# Temperature exponents of orbit–lattice Raman relaxation

In a Raman transition a centre absorbs one phonon and emits another. At low temperature the rate goes as $T^5$, $T^7$ or $T^9$ if the two-phonon amplitude at small phonon energy $E$ goes as $1/E$, a constant or $E$, respectively. Models with two, three and four states give the three laws in closed form. They are shaped on the vibronic doublet of Sc²⁺ in CaF₂: a cubic site, an orbital doublet and spin 1/2.

## 1. Premises

The centre has a degenerate lowest level of energy zero, with projector $P_0$. This level contains two orthogonal states $|i\rangle$ and $|f\rangle$. The excited levels have energies $\Delta_m$ and projectors $P_m$, and we put $\Delta_0=0$. We seek the rate $W$ of the transition $i\to f$.

1. The coupling is linear in the strain at the centre,
$$H'=\sum_a V_a\,e_a . \tag{1}$$
The operators $V_a$ act on the centre. They are Hermitian, even under time reversal, and have the dimension of energy.
2. The host is an isotropic harmonic medium of density $\rho$, with constant sound speeds $v_l$ and $v_t$. All branches end at one energy $E_D=k_B\theta_D$.
3. The phonons are in equilibrium. A mode of energy $E$ has occupation $n=1/(e^{E/k_BT}-1)$.
4. There is no magnetic field, and every excited level lies above the phonon band: $\Delta_m>E_D$.
5. The rate is that of the golden rule, with the amplitude taken to second order in $H'$.

The sum in (1) runs over the five orthonormal traceless strain components

$$e_\theta=\frac{2e_{zz}-e_{xx}-e_{yy}}{\sqrt6},\qquad e_\epsilon=\frac{e_{xx}-e_{yy}}{\sqrt2},$$

$$e_1=\sqrt2\,e_{yz},\qquad e_2=\sqrt2\,e_{zx},\qquad e_3=\sqrt2\,e_{xy}.$$

## 2. The strain spectrum

Take a mode $k$ with direction $\hat{\mathbf n}$, polarisation $\hat{\mathbf p}$, speed $v$ and energy $E_k=\hbar\omega_k$ in a volume $\Omega$. Its zero-point displacement is $\sqrt{\hbar/2\rho\Omega\omega_k}$, and the gradient brings a factor $\omega_k/v$. With the phase absorbed into the operator $b_k$,

$$e_a=\sum_k c_{ak}\,(b_k+b_k^\dagger),\qquad c_{ak}=\sqrt{\frac{E_k}{2\rho\Omega v^2}}\;s_{ak}.$$

Here $s_{ak}$ is component $a$ of the tensor $\tfrac12(\hat{\mathbf n}\hat{\mathbf p}+\hat{\mathbf p}\hat{\mathbf n})$. The traceless part of this tensor has squared norm $\tfrac12+\tfrac16(\hat{\mathbf n}\cdot\hat{\mathbf p})^2$. That is 2/3 for a longitudinal mode and 1/2 for a transverse one.

The five components carry an irreducible representation of the rotation group. By Schur's lemma the average of $s_{ak}s_{bk}$ over orientations is $\delta_{ab}$ times one fifth of the squared norm. The weight is therefore 2/15 for the longitudinal branch and 1/5 for the two transverse branches together.

Each branch has $\Omega E^2/2\pi^2\hbar^3v^3$ modes per unit energy. For $E<E_D$ this gives

$$\sum_k c_{ak}c_{bk}\,\delta(E-E_k)=\delta_{ab}\,\kappa E^3,\qquad 
\kappa=\frac{1+\tfrac23(v_t/v_l)^5}{20\pi^2\rho\,\hbar^3v_t^5}. \tag{2}$$

The five strains act as uncorrelated baths with the same cubic spectrum.

A one-phonon transition between degenerate states needs $E\to0$, where $E^3n$ vanishes. A one-phonon transition to an excited level finds no mode, by premise 4. Emission of two phonons, or absorption of two, cannot conserve energy between $i$ and $f$. The lowest-order process for $i\to f$ is thus the absorption of one phonon and the emission of another of equal energy.

## 3. The two-phonon rate

Let mode $k$ be absorbed through $V_a$ and mode $k'$ be emitted through $V_b$, both at energy $E$. If absorption comes first, the energy denominator is $E-\Delta_m$. If emission comes first, it is $-(E+\Delta_m)$. The second-order amplitude is

$$\sqrt{n_k(n_{k'}+1)}\;\sum_{a,b}c_{bk'}c_{ak}\,M_{ba}(E),$$

$$M_{ba}(E)=\sum_m\left[\frac{\langle f|V_bP_mV_a|i\rangle}{E-\Delta_m}-\frac{\langle f|V_aP_mV_b|i\rangle}{E+\Delta_m}\right]. \tag{3}$$

The sum includes $m=0$. Define the parts symmetric and antisymmetric in $a,b$:

$$S^m_{ba}=\langle f|V_bP_mV_a+V_aP_mV_b|i\rangle,\qquad A^m_{ba}=\langle f|V_bP_mV_a-V_aP_mV_b|i\rangle .$$

Over a common denominator, (3) becomes

$$M_{ba}(E)=\sum_m\frac{\Delta_m S^m_{ba}+E\,A^m_{ba}}{E^2-\Delta_m^2}. \tag{4}$$

Square the amplitude, multiply by $(2\pi/\hbar)\,\delta(E_k-E_{k'})$, and sum over both modes with (2):

$$W=\frac{2\pi\kappa^2}{\hbar}\int_0^{E_D}E^6\,n(n+1)\,F(E)\,dE,\qquad F(E)=\sum_{a,b}|M_{ba}(E)|^2 . \tag{5}$$

The symmetric and antisymmetric parts do not interfere in the sum over $a,b$. The first is even in $E$ and the second is odd, so $F$ is even. By premise 4 it has no pole in $0<E\le E_D$.

Put $x=E/k_BT$. Then $n(n+1)=e^x/(e^x-1)^2=\sum_{l\ge1}l\,e^{-lx}$, and integration term by term gives

$$J_N=\int_0^\infty\frac{x^Ne^x}{(e^x-1)^2}\,dx=N!\,\zeta(N), \tag{6}$$

$$J_4=\frac{4\pi^4}{15},\qquad J_6=\frac{16\pi^6}{21},\qquad J_8=\frac{64\pi^8}{15},\qquad J_{10}=\frac{1280\pi^{10}}{33}.$$

Suppose that $F=CE^{2p}\,[1+\beta E^2+O(E^4)]$, with $p\ge-1$. As $T\to0$, moving the upper limit of each term to infinity changes it by a power of $T$ times $e^{-\theta_D/T}$. Hence

$$W=\frac{2\pi\kappa^2C}{\hbar}\,J_{6+2p}\,(k_BT)^{7+2p}\left[1+\beta\,\frac{J_{8+2p}}{J_{6+2p}}\,(k_BT)^2+O(T^4)\right]. \tag{7}$$

The exponent counts six powers from the two strain spectra, one from $dE$ and $2p$ from the squared amplitude. Each model now reduces to finding $F$.

## 4. Model A: two states, $T^5$

Take a vibronic doublet $|\theta\rangle,|\epsilon\rangle$ with real wave functions that transform like $e_\theta,e_\epsilon$. Spin is a spectator. With Pauli matrices $\sigma$ in this basis, cubic symmetry leaves one coupling constant:

$$V_\theta=-g\,\sigma_z,\qquad V_\epsilon=g\,\sigma_x,\qquad g=qV_E .$$

$V_E$ is the strain coupling of the electronic doublet. The vibronic reduction factor $q$ is the ratio of a matrix element of this coupling in the vibronic doublet to the same element in the electronic doublet.

Choose $i=\theta$ and $f=\epsilon$. The intermediate states lie in the doublet itself, so (4) is a commutator divided by $E$. Since $[V_\epsilon,V_\theta]=2ig^2\sigma_y$,

$$M_{\epsilon\theta}=-\frac{2g^2}{E},\qquad M_{\theta\epsilon}=\frac{2g^2}{E},\qquad M_{\theta\theta}=M_{\epsilon\epsilon}=0 .$$

Thus $F_A=8g^4/E^2$, which has $p=-1$ and $\beta=0$. Equation (7) gives

$$W_5=\frac{64\pi^5}{15}\,\frac{\kappa^2g^4}{\hbar}\,(k_BT)^5 . \tag{8}$$

The finite band can be kept in closed form. Put $X=\theta_D/T$ and integrate the series for $n(n+1)$ from $X$ to infinity. With the polylogarithm $\mathrm{Li}_j(z)=\sum_{l\ge1}z^l/l^j$, the rate at any temperature is

$$W_A=W_5\left[1-\frac{1}{J_4}\sum_{j=0}^{4}\frac{4!}{(4-j)!}\,X^{4-j}\,\mathrm{Li}_j(e^{-X})\right]. \tag{9}$$

Three consequences follow.

- The rate scales as $q^4$, because each of the two vertices in the amplitude carries one factor $q$.
- The reverse rate is the same, so the population difference of $\theta$ and $\epsilon$ decays at the rate $2W_A$.
- Both strain components are needed. With one of them removed the commutator is zero.

## 5. Model B: three states, $T^7$

Add a totally symmetric vibronic singlet $|s\rangle$ at energy $\Delta$. Symmetry connects it to $\theta$ through $e_\theta$ and to $\epsilon$ through $e_\epsilon$, with one real constant $\gamma$. In the basis $(\theta,\epsilon,s)$,

$$V_\theta=\begin{pmatrix}-g&0&\gamma\\0&g&0\\ \gamma&0&0\end{pmatrix},\qquad 
V_\epsilon=\begin{pmatrix}0&g&0\\g&0&\gamma\\0&\gamma&0\end{pmatrix}.$$

Keep $i=\theta$ and $f=\epsilon$. These states are not time-reversal partners: they form a non-Kramers pair. The path through the singlet leaves $\theta$ by $V_\theta$ and reaches $\epsilon$ by $V_\epsilon$. It therefore adds one term to each off-diagonal amplitude:

$$M_{\epsilon\theta}=-\frac{2g^2}{E}+\frac{\gamma^2}{E-\Delta},\qquad M_{\theta\epsilon}=\frac{2g^2}{E}-\frac{\gamma^2}{E+\Delta}.$$

The diagonal amplitudes remain zero. Separating the symmetric and antisymmetric parts gives

$$F_B=\frac{2\gamma^4\Delta^2}{(\Delta^2-E^2)^2}+2\left(\frac{2g^2}{E}+\frac{\gamma^2E}{\Delta^2-E^2}\right)^2 . \tag{10}$$

**No coupling inside the doublet.** For $g=0$,

$$F_B=\frac{2\gamma^4(\Delta^2+E^2)}{(\Delta^2-E^2)^2}.$$

The amplitude tends to a constant at small $E$. Here $p=0$, $C=2\gamma^4/\Delta^2$ and $\beta=3/\Delta^2$, so

$$W_7=\frac{64\pi^7}{21}\,\frac{\kappa^2\gamma^4}{\hbar\Delta^2}\,(k_BT)^7,\qquad 
W_B=W_7\left[1+\frac{84\pi^2}{5}\Big(\frac{k_BT}{\Delta}\Big)^2+O(T^4)\right]. \tag{11}$$

**Both couplings present.** For $g\ne0$, (10) expands as

$$F_B=\frac{8g^4}{E^2}+\frac{2\gamma^2(\gamma^2+4g^2)}{\Delta^2}+O(E^2).$$

The leading law is again (8), and $T^7$ appears as the first correction:

$$W_B=W_5\left[1+\Big(\frac{T}{T_\times}\Big)^2+O(T^4)\right],\qquad 
k_BT_\times=\frac{g^2\Delta}{\pi|\gamma|}\sqrt{\frac{7}{5(\gamma^2+4g^2)}} . \tag{12}$$

The $T^7$ term is $(1+4g^2/\gamma^2)\,W_7$. Its extra part is the interference of the $1/E$ amplitude of the doublet with the antisymmetric amplitude of the singlet, which is linear in $E$. The rates of the two paths are not additive.

**A threefold level.** For $\Delta=0$ the singlet joins the lowest level, and

$$[V_\epsilon,V_\theta]=(2g^2-\gamma^2)\big(|\theta\rangle\langle\epsilon|-|\epsilon\rangle\langle\theta|\big),\qquad F_B=\frac{2(2g^2-\gamma^2)^2}{E^2}.$$

The law is $T^5$ unless $\gamma^2=2g^2$. At that value the two couplings commute and the two-phonon rate is zero, although all intermediate states lie in the degenerate level.

## 6. Model C: four states, $T^9$

Return to the doublet and include the spin, with Pauli matrices $\tau_1,\tau_2,\tau_3$. Time reversal is $\Theta=i\tau_2K$, where $K$ is complex conjugation, and $\Theta^2=-1$.

The operators $\sigma_y$ and $\tau_j$ are each odd under $\Theta$, so their product is even. In the cubic group $\sigma_y$ transforms as $A_2$ and the spin as $T_1$. The product transforms as $T_2$, like the shears $e_1,e_2,e_3$. The couplings are

$$V_\theta=-g\,\sigma_z,\qquad V_\epsilon=g\,\sigma_x,\qquad V_j=\lambda\,\sigma_y\tau_j\quad(j=1,2,3),$$

with a real spin-dependent constant $\lambda$.

Let a static tetragonal field add the term $\tfrac12\Delta(1-\sigma_z)$ to the energy of the centre and leave the $V_a$ unchanged. The quartet splits into two Kramers doublets, $\theta$ at zero and $\epsilon$ at $\Delta$. Choose $i=\theta{\uparrow}$ and $f=\theta{\downarrow}$.

Inside the lower doublet $V_\theta$ is $-g$ times the unit matrix and the other four couplings vanish. Hence $A^0=0$.

The couplings to the upper doublet are the spin matrices $u_a=\langle\epsilon|V_a|\theta\rangle$:

$$u_\theta=0,\qquad u_\epsilon=g,\qquad u_j=i\lambda\tau_j .$$

Within the lower doublet $V_bP_1V_a$ equals $u_b^\dagger u_a$. The symmetric combinations are

$$u_\epsilon^\dagger u_j+u_j^\dagger u_\epsilon=0,\qquad u_j^\dagger u_k+u_k^\dagger u_j=2\lambda^2\delta_{jk},\qquad 2u_\epsilon^\dagger u_\epsilon=2g^2 .$$

None of them flips the spin, so $S^1=0$. This is the Van Vleck cancellation: at $E=0$ the two time orderings in (3) are equal and opposite.

The antisymmetric combinations survive. With the Levi-Civita symbol $\varepsilon_{jkl}$,

$$A^1_{\epsilon j}=2ig\lambda\,\langle\downarrow|\tau_j|\uparrow\rangle,\qquad 
A^1_{jk}=2i\lambda^2\sum_l\varepsilon_{jkl}\,\langle\downarrow|\tau_l|\uparrow\rangle .$$

The spin-flip element has modulus 1 for $\tau_1$ and $\tau_2$, and is zero for $\tau_3$. Each pair of indices occurs in two orders. The sum of $|A^1_{ba}|^2$ is therefore $16g^2\lambda^2+16\lambda^4$, and

$$F_C=\frac{16\lambda^2(g^2+\lambda^2)\,E^2}{(\Delta^2-E^2)^2}. \tag{13}$$

Here $p=1$, $C=16\lambda^2(g^2+\lambda^2)/\Delta^4$ and $\beta=2/\Delta^2$. Equation (7) gives

$$W_9=\frac{2048\pi^9}{15}\,\frac{\kappa^2\lambda^2(g^2+\lambda^2)}{\hbar\Delta^4}\,(k_BT)^9,\qquad 
W_C=W_9\left[1+\frac{200\pi^2}{11}\Big(\frac{k_BT}{\Delta}\Big)^2+O(T^4)\right]. \tag{14}$$

**The unsplit quartet.** Without the static field, $\Delta=0$ and (13) becomes $16\lambda^2(g^2+\lambda^2)/E^2$. The same spin flip then has the low-temperature rate

$$W_5'=\frac{128\pi^5}{15}\,\frac{\kappa^2\lambda^2(g^2+\lambda^2)}{\hbar}\,(k_BT)^5,\qquad 
\frac{W_9}{W_5'}=16\pi^4\Big(\frac{k_BT}{\Delta}\Big)^4 . \tag{15}$$

One antisymmetric amplitude, proportional to $E/(E^2-\Delta^2)$, yields both $T^9$ and $T^5$. The position of the intermediate doublet decides between them.

## 7. Numbers

**Host.** The compiled values for CaF₂ (Råsander 2015) are the lattice constant $a_L$ = 5.466 Å, the elastic constants $C_{11}$ = 164 GPa, $C_{12}$ = 44 GPa and $C_{44}$ = 34 GPa, and the Debye temperature $\theta_D$ = 510 K.

The fluorite cell holds four formula units. With masses of 40.078 amu for Ca and 18.998 amu for F, the density is $\rho$ = 3180 kg/m³. We define the isotropic medium by the Voigt averages

$$\rho v_t^2=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad \rho v_l^2=\frac{3C_{11}+2C_{12}+4C_{44}}{5}.$$

Then $v_t$ = 3740 m/s and $v_l$ = 6720 m/s. Equation (2) gives $\kappa$ = 1270 eV⁻⁴, and the band ends at $E_D$ = 43.9 meV.

**Centre.** The following parameters are assumed, so all rates below are those of the models and are not data on Sc²⁺.

- Electronic coupling $V_E$ = 0.25 eV and reduction factor $q$ = 0.8, so that $g$ = 0.200 eV.
- Coupling to the singlet $\gamma$ = 0.1 eV.
- Spin-dependent coupling $\lambda$ = 0.01 eV.
- Excitation energy $\Delta$ = 60 meV in both B and C, which satisfies premise 4.

At 10 K the three power laws (8), (11) and (14) give $W_5$ = 2.43 × 10⁶ s⁻¹, $W_7$ = 221 s⁻¹ and $W_9$ = 0.808 s⁻¹. The vibronic reduction multiplies $W_5$ by $q^4$ = 0.410.

The table lists the full integral (5) for each model and its ratio to the power law. Model B is taken with $g=0$.

| $T$ (K) | $W_A$ (s⁻¹) | $W_A/W_5$ | $W_B$ (s⁻¹) | $W_B/W_7$ | $W_C$ (s⁻¹) | $W_C/W_9$ |
|---|---|---|---|---|---|---|
| 5 | 7.60 × 10⁴ | 1 | 1.74 | 1.01 | 0.00159 | 1.01 |
| 10 | 2.43 × 10⁶ | 1 | 229 | 1.04 | 0.840 | 1.04 |
| 20 | 7.78 × 10⁷ | 1.00 | 3.27 × 10⁴ | 1.16 | 488 | 1.18 |
| 50 | 7.42 × 10⁹ | 0.976 | 3.55 × 10⁷ | 2.06 | 2.44 × 10⁶ | 1.55 |
| 100 | 1.48 × 10¹¹ | 0.608 | 2.03 × 10⁹ | 0.917 | 1.79 × 10⁸ | 0.222 |

Between 5 and 10 K the slopes of $\ln W$ against $\ln T$ are 5, 7.04 and 9.04 for A, B and C. Between 50 and 100 K they are 4.32, 5.84 and 6.20.

Two effects move the ratios away from 1. The band edge removes part of a positive integrand and lowers the rate. In B and C the function $F$ exceeds its leading term $CE^{2p}$, which raises the rate. Model A has the first effect alone.

With both couplings present in model B, the $T^7$ term is 17 times $W_7$, and the scale in (12) is $T_\times$ = 254 K. In model C at 10 K the unsplit quartet has $W_5'$ = 1.22 × 10⁴ s⁻¹. The static splitting multiplies this power-law rate by 6.63 × 10⁻⁵, according to (15).

## 8. The general statement

Equations (4) and (7) hold for any finite set of levels that meets the premises of Section 1. The three laws arise under the following conditions.

**Intermediate states inside the lowest level.** The $m=0$ term of (4) is $A^0_{ba}/E$, with

$$A^0_{ba}=\langle f|\,[P_0V_bP_0,\;P_0V_aP_0]\,|i\rangle .$$

All other terms are finite at $E=0$. If this commutator element is nonzero for some pair $a,b$, then $p=-1$ and $W\propto T^5$.

**Non-Kramers pair with $A^0=0$.** The amplitude at $E=0$ is $-\sum_{m>0}S^m_{ba}/\Delta_m$. If it is nonzero for some pair $a,b$, then $p=0$ and $W\propto T^7$.

**Isolated Kramers doublet.** Let $\Theta^2=-1$ and $|f\rangle=\Theta|i\rangle$, and let $O$ be Hermitian and commute with $\Theta$. Antiunitarity means $\langle u|v\rangle=\langle\Theta v|\Theta u\rangle$. Therefore

$$\langle\Theta i|Oi\rangle=\langle\Theta Oi|\Theta^2i\rangle=-\langle O\Theta i|i\rangle=-\langle\Theta i|Oi\rangle=0 .$$

The same rule gives $\langle f|O|f\rangle=\langle i|O|i\rangle$, so $O$ is a multiple of the unit matrix within the doublet.

Taking $O=V_a$ shows that $A^0=0$ when the lowest level consists of this doublet alone. In zero magnetic field each $P_m$ commutes with $\Theta$, so we may also take $O=V_bP_mV_a+V_aP_mV_b$. This shows that every $S^m_{ba}$ vanishes. The amplitude then starts as $-E\sum_{m>0}A^m_{ba}/\Delta_m^2$. If that sum is nonzero for some pair $a,b$, then $p=1$ and $W\propto T^9$.

The constants to be used in (7) are collected below, with their values in the models.

| Law | Integral | General $C$ | $C$ in the model |
|---|---|---|---|
| $T^5$ | $J_4=4\pi^4/15$ | $\sum_{a,b}\lvert A^0_{ba}\rvert^2$ | A: $8g^4$ |
| $T^7$ | $J_6=16\pi^6/21$ | $\sum_{a,b}\lvert\sum_{m>0}S^m_{ba}/\Delta_m\rvert^2$ | B with $g=0$: $2\gamma^4/\Delta^2$ |
| $T^9$ | $J_8=64\pi^8/15$ | $\sum_{a,b}\lvert\sum_{m>0}A^m_{ba}/\Delta_m^2\rvert^2$ | C: $16\lambda^2(g^2+\lambda^2)/\Delta^4$ |

**The models are the smallest possible under these premises.** A transition needs two states, and model A has two. Two degenerate states alone give a two-phonon amplitude that is proportional to $1/E$ or zero, so a two-phonon $T^7$ law needs a third. A Kramers doublet alone has $W=0$, and a space with $\Theta^2=-1$ has even dimension. The Kramers $T^9$ law therefore needs four states.

**The three exponents belong to the limit $T\ll\theta_D$.** Premise 4 then also gives $k_BT\ll\Delta_m$. In the opposite limit $n(n+1)\to(k_BT/E)^2$ throughout the band, and (5) becomes

$$W\to\frac{2\pi\kappa^2}{\hbar}\,(k_BT)^2\int_0^{E_D}E^4F(E)\,dE .$$

The integral converges, because $F$ grows no faster than $E^{-2}$ at small $E$. All three laws thus pass into $T^2$. For model A the limiting rate is $16\pi\kappa^2g^4E_D^3(k_BT)^2/3\hbar$.

The temperature runs from one limit to the other in the figure, which shows the local exponent $d\ln W/d\ln T$ of the full integral (5) for $\theta_D$ = 510 K and $\Delta$ = 60 meV, with $g=0$ in model B. The exponents start at 5, 7 and 9, and those of B and C first rise because $F$ exceeds its leading term. The band edge then brings all three down towards 2, and most of this fall takes place well below $\theta_D$.

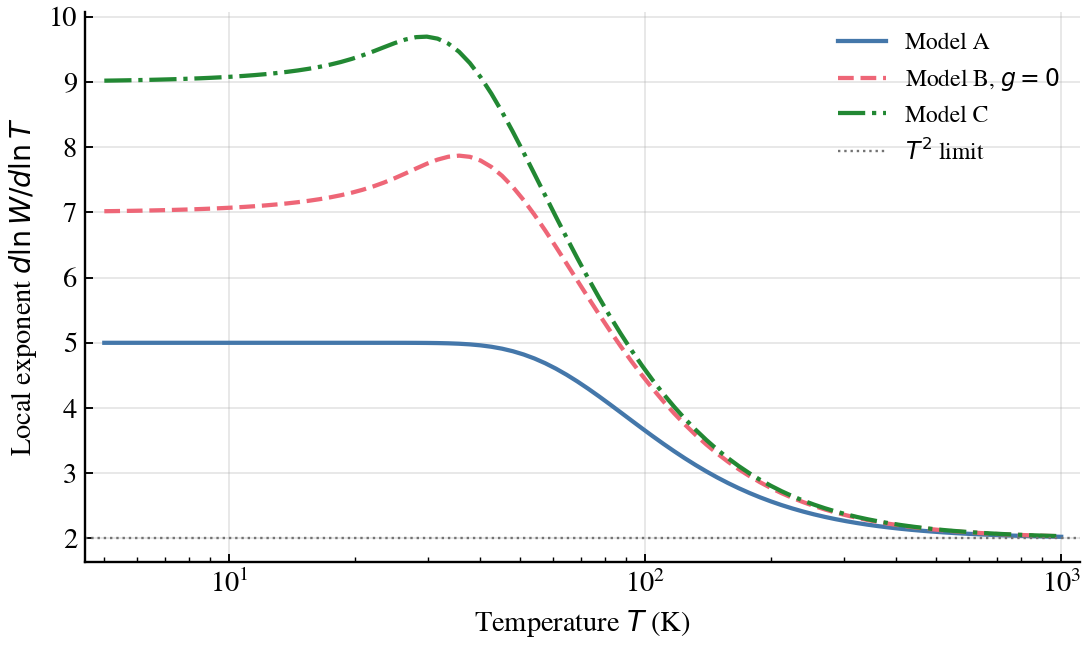

